# Reading a trap conductance peak: height counts, position clocks

Traps at the interface between a semiconductor and its insulator capture and release electrons. Under a small alternating voltage they lag behind and dissipate energy, most strongly when the drive matches their own pace. The plot shows this loss as $G_p/\omega$, the traps' parallel conductance per area divided by angular frequency. The curves are calculated for an n-type capacitor with properties close to those of GaN under an SiO₂-like insulator. Each of A, B and C differs from the dashed reference in one input.

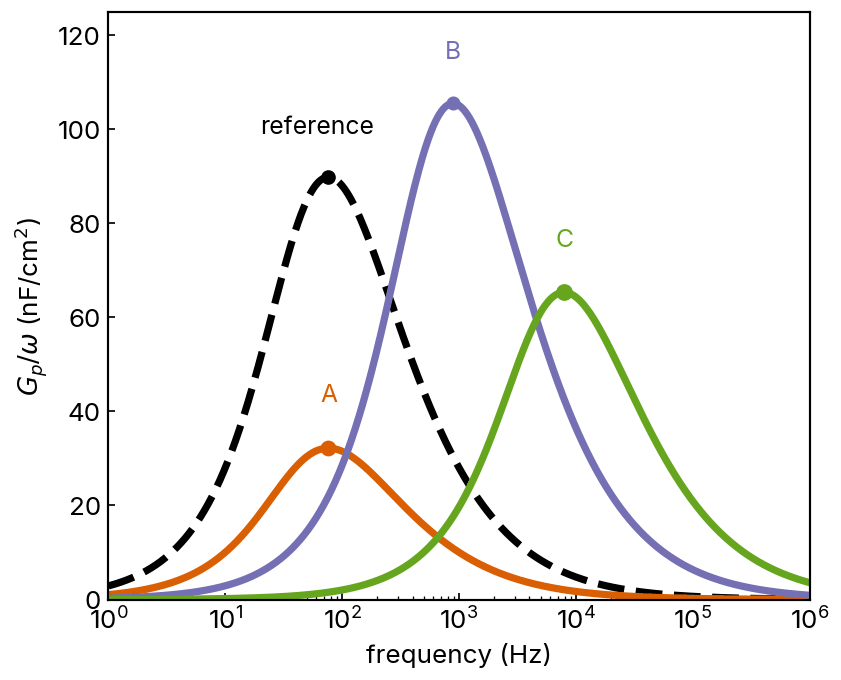

## Two axes, two questions

**Height: how many traps?** For a continuous spread of trap levels, the maximum is 0.40 times the trap capacitance $eD$, where $D$ is the trap density per area and energy and $e$ the elementary charge. Each nF/cm² of peak height therefore stands for about $1.55\times10^{10}$ traps per cm² and eV.

Compare the dots of A and the reference. They sit one above the other: removing traps leaves the pace of the remaining ones unchanged. For A, a uniform background of traps was cut more than elevenfold, yet the peak shrinks far less than that. What survives comes mostly from a separate hump of traps deeper in the gap, whose tail reaches the energy being probed.

**Position: how fast are they?** A trap must wait for an electron to arrive, so its pace follows the electron density at the surface. Bending the bands by $\psi$ (in volts, towards depletion) thins out those electrons exponentially. The peak frequency $f_p$ obeys

$$f_p \propto \sqrt{T}\,\exp\!\left(-\frac{e\psi}{k_BT}\right),$$

with $T$ the temperature and $k_B$ Boltzmann's constant. The square root comes from the electrons' thermal speed.

## Using the law

**A change in bending, from C.** At 300 K, one decade in frequency corresponds to $\ln(10)\,k_BT/e \approx 0.060$ V. Count the decades from the black dot to the green one and multiply. You should get about 0.12 V: curve C belongs to bands bent that much less.

**The bending itself, from B.** Curve B keeps the reference bending but raises the temperature to 350 K. Its dot lies near 900 Hz, the black one near 75 Hz, a ratio of 12. Dividing by $\sqrt{350/300}=1.08$ leaves 11.1, so

$$\psi \approx \frac{k_B}{e}\,\frac{\ln 11.1}{1/300\,\text{K}-1/350\,\text{K}} \approx 0.44\ \text{V}.$$

The value put into the calculation was 0.43 V, so two dots read by eye recover it well. This works because the model's capture cross-section does not change with temperature. In a real sample, thermally activated capture would add to the shift and pass for extra bending.

**A new case.** Keep the reference sample at 300 K and increase its bending from 0.43 to 0.49 V. Where does the peak go? Mark the place on the axis before reading on.

The extra 0.06 V moves it one decade to the left of the black dot, to between 7 and 8 Hz. Its height needs separate information, the trap density at the newly probed energy. Here the stronger bending brings that energy closer to the hump, so the new peak stands taller than the reference.

The same ruler tells you how much of the gap an experiment can explore. The frequency axis spans six decades, and at 300 K six steps of 0.060 eV make 0.36 eV. The gap in this model is 3.4 eV wide, so peaks falling anywhere on this axis sample only about a tenth of it. To bring deeper traps into the same frequency window, warm the sample: as B shows, heat moves a slow peak to the right.

Time and hardware: the run behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
